# When do two dots become one?

In a constant-interaction model of a double quantum dot without tunnel coupling, gate charges $n_1, n_2$ set the electron numbers $(N_1, N_2)$. Only the mutual capacitance $C_m$ varies; the dots' capacitances to everything else stay at 72 and 70 aF. Let $s$ be the separation of the triple points in $n_1+n_2$.

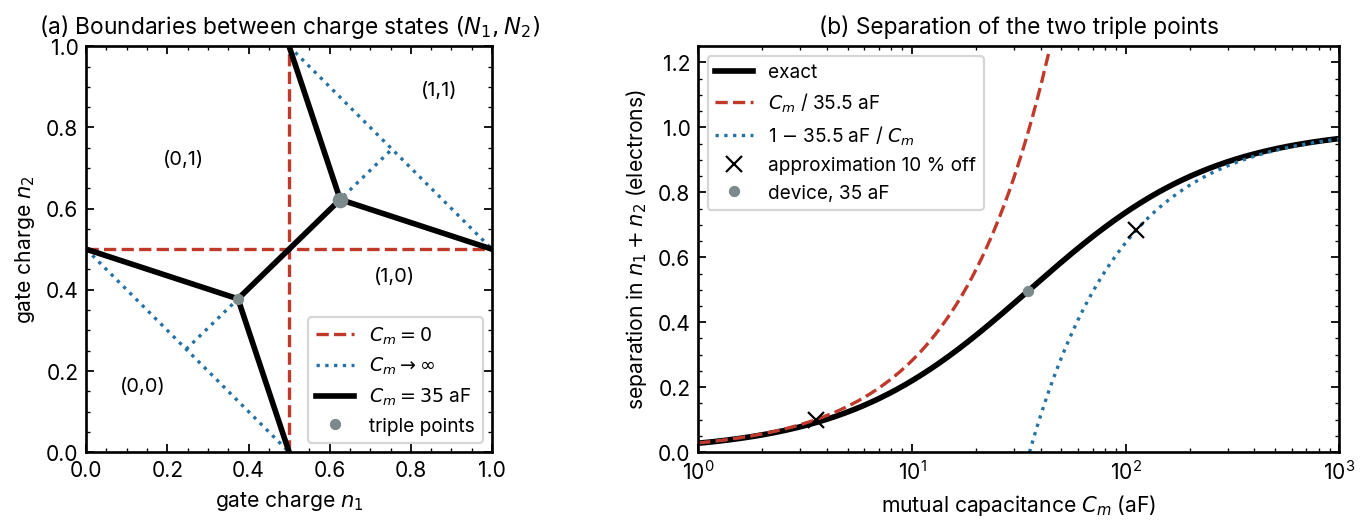

1. In (a), find $s$ for the red, blue and black boundaries.
2. In (b), use the two broken curves to propose one simple ratio for $s(C_m)$. Test it at 100 aF.
3. What circuit quantity sets the crossover?

## Solution

**1.** The red lines cross at a single point, so $s=0$. The parallel blue lines have $n_1+n_2=0.5$ and $1.5$, so $s=1$. The black triple points lie near $(0.37,0.38)$ and $(0.63,0.62)$, giving $s\approx1.25-0.75=0.50$.

**2.** With $C_0=35.5$ aF, the limits $C_m/C_0$ and $1-C_0/C_m$ suggest

$$s=\frac{C_m}{C_m+C_0}.$$

At 100 aF this gives $100/135.5=0.74$, which is on the black curve.

**3.** $C_0$ is the series capacitance $72\times70/(72+70)=35.5$ aF: the path from dot to dot through the surroundings. Thus $s$ is the direct share of the total interdot capacitance. The device is halfway to a single dot although $C_m$ is only a third of each dot's total capacitance.

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
